# Noise gain of bit-sliced multiply-accumulate

**Lecturer:** A model memory array has $N$ rows. Row $k$ stores a weight $w_k$ of $B_w$ bits and receives an input $x_k$ of $B_x$ bits, and the array has to deliver

$$Y=\sum_{k=1}^{N}x_kw_k .$$

It handles one input bit and one weight bit at a time. Let $x_{k,i}$ and $w_{k,j}$ be the bits, each 0 or 1, with $i=0$ and $j=0$ the least significant. For each pair $(i,j)$ a column gives the sum

$$S_{ij}=\sum_{k=1}^{N}x_{k,i}\,w_{k,j},$$

which counts the rows where both bits are 1. Its unit is one count. Suppose that each readout of a column sum has an error of variance $v$, in counts squared, independent of the errors of the other readouts. The claim is that the assembled output has the error variance

$$\sigma_Y^2=v\,\frac{(4^{B_x}-1)(4^{B_w}-1)}{9},$$

for unsigned and for two's-complement numbers.

**Student:** Two's complement has a negative top bit. How can one formula cover both codes?

**Lecturer:** Write both codes with place values. For the inputs,

$$x_k=\sum_{i=0}^{B_x-1}p_i\,x_{k,i}.$$

In the unsigned code $p_i=2^i$ for every $i$. In two's complement $p_i=2^i$ for $i<B_x-1$, and the top bit has $p_{B_x-1}=-2^{B_x-1}$. The weights have place values $q_j$ defined in the same way with $B_w$. The inputs may use one code and the weights the other.

Now insert both expansions into $Y$. All sums are finite, so their order can be exchanged:

$$Y=\sum_{k}\Big(\sum_i p_ix_{k,i}\Big)\Big(\sum_j q_jw_{k,j}\Big)=\sum_{i}\sum_{j}p_iq_j\sum_kx_{k,i}w_{k,j}=\sum_{i,j}p_iq_jS_{ij}.$$

The factor $|p_iq_j|=2^{i+j}$ is a shift by $i+j$ binary places. The sign of $p_iq_j$ tells the adder whether to add or subtract.

## From column errors to output error

**Student:** Where does the noise enter?

**Lecturer:** At the number handed to the adder. Call it

$$\hat S_{ij}=S_{ij}+e_{ij}.$$

This defines $e_{ij}$ as the complete error of that number. I use three premises:

1. The operands are held fixed, and the randomness lies in the errors $e_{ij}$.
2. Each $e_{ij}$ has variance $v$, and errors of different pairs $(i,j)$ are independent.
3. The shifts and additions are carried out without rounding or overflow.

By the third premise the delivered output is

$$\hat Y=\sum_{i,j}p_iq_j\hat S_{ij}=Y+\sum_{i,j}p_iq_je_{ij}.$$

The output error is therefore

$$E=\hat Y-Y=\sum_{i,j}p_iq_je_{ij}.$$

**Student:** The sums $S_{ij}$ and $S_{ij'}$ use the same input bits. Doesn't that break independence?

**Lecturer:** It relates the true sums to each other, but they have cancelled from $E$. With the operands fixed, every $S_{ij}$ is a constant. The independence premise concerns the readout errors.

**Student:** And if the readout rounds each column sum to a whole count? Then the error can't be a smooth bell curve.

**Lecturer:** The premises name no distribution. Take an error that equals $+1$ count with probability $1/8$, $-1$ count with probability $1/8$, and 0 otherwise. Its mean is 0 and its variance is $1/8+1/8=1/4$ count squared. A Gaussian error with that variance gives the same $\sigma_Y^2$, because the derivation uses variances and covariances alone.

## Why squares add

**Student:** A shift by $i+j$ places multiplies an error by $2^{i+j}$. Why not add up the shifted standard deviations?

**Lecturer:** Let the algebra decide. Denote averages over the readout errors by angle brackets, and separate each error from its mean:

$$\delta_{ij}=e_{ij}-\langle e_{ij}\rangle,\qquad \langle\delta_{ij}\rangle=0 .$$

Then $E-\langle E\rangle=\sum_{i,j}p_iq_j\delta_{ij}$. Squaring and averaging gives

$$\sigma_Y^2=\big\langle(E-\langle E\rangle)^2\big\rangle=\sum_{i,j}\sum_{i',j'}p_iq_j\,p_{i'}q_{j'}\,\langle\delta_{ij}\delta_{i'j'}\rangle .$$

For two different pairs, independence factors the average:

$$\langle\delta_{ij}\delta_{i'j'}\rangle=\langle\delta_{ij}\rangle\langle\delta_{i'j'}\rangle=0 .$$

For the same pair the average is $\langle\delta_{ij}^2\rangle=v$. The fourfold sum reduces to

$$\sigma_Y^2=v\sum_{i,j}p_i^2q_j^2 .$$

Each readout thus contributes its variance times the square of its place value. Adding standard deviations would require the cross terms that independence has just set to zero.

**Student:** In two's complement some errors are subtracted. Can't they cancel part of the others?

**Lecturer:** In a single output they can, and so can errors of opposite sign in the unsigned code. For the variance, compare $e$ with $-e$: the deviation from the mean changes sign, and its square stays the same. In the formula this appears as

$$p_i^2=(\pm2^i)^2=4^i,\qquad q_j^2=(\pm2^j)^2=4^j .$$

The signs have dropped out before any sum is evaluated. This covers both codes and the mixed case.

## The two geometric sums

**Lecturer:** The summand is now a product of a function of $i$ and a function of $j$, so the double sum factors:

$$\sigma_Y^2=v\Big(\sum_{i=0}^{B_x-1}4^i\Big)\Big(\sum_{j=0}^{B_w-1}4^j\Big).$$

Let $G_B=1+4+\dots+4^{B-1}$. Multiplication by 4 moves every term up by one power:

$$4G_B=4+4^2+\dots+4^B .$$

Subtract the first line from the second. All terms cancel except $4^B$ and $-1$, which leaves

$$3G_B=4^B-1,\qquad G_B=\frac{4^B-1}{3}.$$

With one such factor for the inputs and one for the weights,

$$\boxed{\;\sigma_Y^2=v\,G_{B_x}G_{B_w}=v\,\frac{(4^{B_x}-1)(4^{B_w}-1)}{9}\;}$$

For $B_x=B_w=1$ the gain is $3\cdot3/9=1$. There is then one column sum, with place value $+1$ or $-1$, and its variance passes through unchanged.

**Student:** The number of rows is missing. Shouldn't a taller column be noisier?

**Lecturer:** The variance $v$ belongs to the complete column sum, so any dependence on $N$ sits inside $v$. Suppose, for instance, that each row adds an independent error of variance $v_1$ to the column sum, and that the readout adds another independent error of variance $v_0$. The same addition rule gives $v=v_0+Nv_1$. The gain $G_{B_x}G_{B_w}$ describes what happens after that sum has been read.

**Student:** My operands change from one output to the next. You held them fixed.

**Lecturer:** Then use the law of total variance, which for finite variances reads

$$\operatorname{Var}(E)=\big\langle\operatorname{Var}(E\,|\,x,w)\big\rangle_{x,w}+\operatorname{Var}_{x,w}\big(\langle E\,|\,x,w\rangle\big).$$

If the three premises hold with the same $v$ for every set of operands, the first term is the boxed result. If the mean errors $\langle e_{ij}\rangle$ also do not depend on the operands, the conditional mean of $E$ is a constant and the second term is zero. Under these conditions the result holds for changing operands too.

## Which readout matters most

**Student:** Are all the readouts equally to blame?

**Lecturer:** Their shares follow from the sum. The top pair, $i=B_x-1$ and $j=B_w-1$, contributes $v\,4^{B_x-1}4^{B_w-1}$. Its share of the total is a product of two factors of the form

$$\frac{4^{B-1}}{G_B}=\frac{3\cdot4^{B-1}}{4^B-1}=\frac{3/4}{1-4^{-B}}>\frac34 .$$

The top pair therefore carries more than $9/16$ of the output variance, whatever the two bit widths are.

**Student:** So I could spend extra effort on that one readout?

**Lecturer:** The calculation tells you what you gain. Let the variances differ and call them $v_{ij}$, with the errors still independent. The step that removed the cross terms is unchanged, and

$$\sigma_Y^2=\sum_{i,j}4^{i+j}v_{ij}.$$

Lowering the variance of the top readout by some amount lowers $\sigma_Y^2$ by $4^{B_x+B_w-2}$ times that amount. The same improvement at the bottom pair lowers it by 1 times that amount.

## When the errors are shared

**Student:** Now I'll attack independence itself. Suppose all conversions use one reference level, and that a shift of this level puts every column sum of an output off by the same number of counts.

**Lecturer:** Then the second premise fails, and we have to put the shared part in explicitly. Write

$$e_{ij}=u_{ij}+g .$$

The parts $u_{ij}$ are independent with variance $v_u$. The part $g$ has variance $v_g$, takes one value for all the column sums of an output, and is independent of every $u_{ij}$. The output error becomes

$$E=\sum_{i,j}p_iq_ju_{ij}+g\Big(\sum_ip_i\Big)\Big(\sum_jq_j\Big).$$

The two terms are independent, so their variances add:

$$\sigma_Y^2=v_uG_{B_x}G_{B_w}+v_g\Big(\sum_ip_i\Big)^2\Big(\sum_jq_j\Big)^2 .$$

**Student:** Now the place values are added before they are squared. Do the signs come back?

**Lecturer:** They do. For the unsigned code,

$$\sum_{i=0}^{B-1}2^i=2^B-1 .$$

For two's complement,

$$-2^{B-1}+\sum_{i=0}^{B-2}2^i=-2^{B-1}+(2^{B-1}-1)=-1 ,$$

where the sum is empty, and equal to 0, for $B=1$. With both operands unsigned, the shared variance is multiplied by $(2^{B_x}-1)^2(2^{B_w}-1)^2$. With both in two's complement, it is multiplied by 1.

**Student:** Then the two codes do not respond alike to such a shift of the reference.

**Lecturer:** They respond alike to the independent part, and differently to the shared part as soon as either operand has more than one bit. The boxed result is the case $v_g=0$. A constant offset $\mu$ in every column sum follows the same pattern: it shifts the mean output by $\mu(2^{B_x}-1)(2^{B_w}-1)$ in the unsigned code and by $\mu$ in two's complement. It leaves the variance as it was.

The two codes start from the same output noise, but as the shared part grows the unsigned curve climbs steeply while the two's-complement curve stays almost level. Plotted is $\sigma_Y$ against the shared standard deviation $\sqrt{v_g}$, for 4-bit inputs and 4-bit weights, with the independent part held at $\sqrt{v_u}$ = 0.5 count.

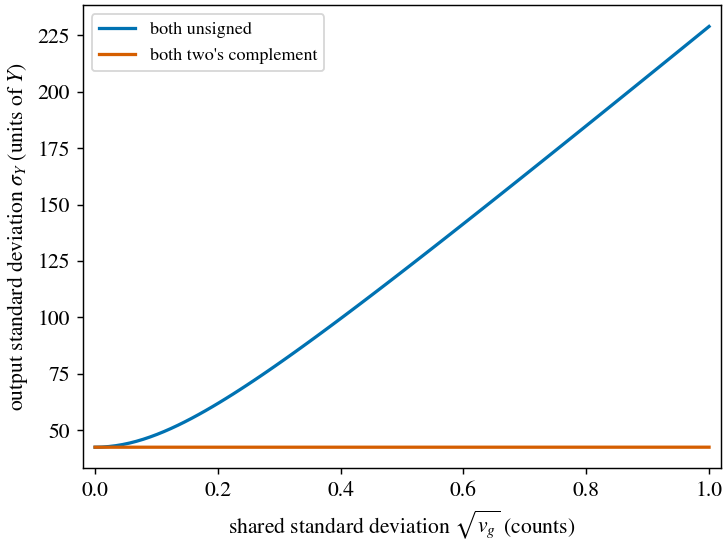

**Student:** So may I call $\sigma_Y$ the root-mean-square error?

**Lecturer:** You may if the mean of $E$ is zero. In general

$$\langle E^2\rangle=\sigma_Y^2+\langle E\rangle^2 ,$$

and the last term vanishes when every $e_{ij}$ has zero mean.

## Four bits by four bits

**Student:** Let me try numbers: 4-bit inputs, 4-bit weights and an error of 0.5 count.

**Lecturer:** First fix what the error means. Take 0.5 count as the standard deviation of each column readout, with zero mean and independent errors. Then $v$ is the square of that number, 0.25 count squared.

**Student:** There are 16 readouts. I group them by their shift $s=i+j$:

| Shift $s$ | Number of pairs | Gain per pair | Variance contributed |
|---|---|---|---|
| 0 | 1 | $4^0$ | 0.25 |
| 1 | 2 | $4^1$ | 2.00 |
| 2 | 3 | $4^2$ | 12.00 |
| 3 | 4 | $4^3$ | 64.00 |
| 4 | 3 | $4^4$ | 192.00 |
| 5 | 2 | $4^5$ | 512.00 |
| 6 | 1 | $4^6$ | 1024.00 |

The last column adds up to 1806.25.

**Lecturer:** Now the closed form. Each geometric sum is $G_4=(4^4-1)/3$, which equals 85. The variance gain is its square, 7225, and

$$\sigma_Y^2=v\,G_4^2$$

gives 1806.25, in agreement with your table. The standard deviation of the output is 42.5, in units where a single product $1\cdot1$ adds 1 to $Y$. The top pair supplies 56.7 percent of the variance.

**Student:** An error of 42.5 sounds large next to 0.5 count.

**Lecturer:** Compare each with its own range. Assume a column of 64 rows. One column sum runs from 0 to 64 counts, so its error is 0.78 percent of its range. The unsigned output runs from 0 to $N(2^4-1)^2$, which is 14400, and its error is 0.30 percent of that range.

**Student:** And in two's complement?

**Lecturer:** Each operand runs from $-8$ to 7. A product is linear in each operand separately, so its extremes lie at the corners of the operand range: the largest is $(-8)(-8)$ and the smallest is $(-8)\cdot7$. Over all rows the output spans $N(8\cdot8+8\cdot7)$, which is 7680. The standard deviation is still 42.5, and it now makes up 0.55 percent of the range. The two codes have the same absolute noise, and two's complement has the larger noise relative to its output range.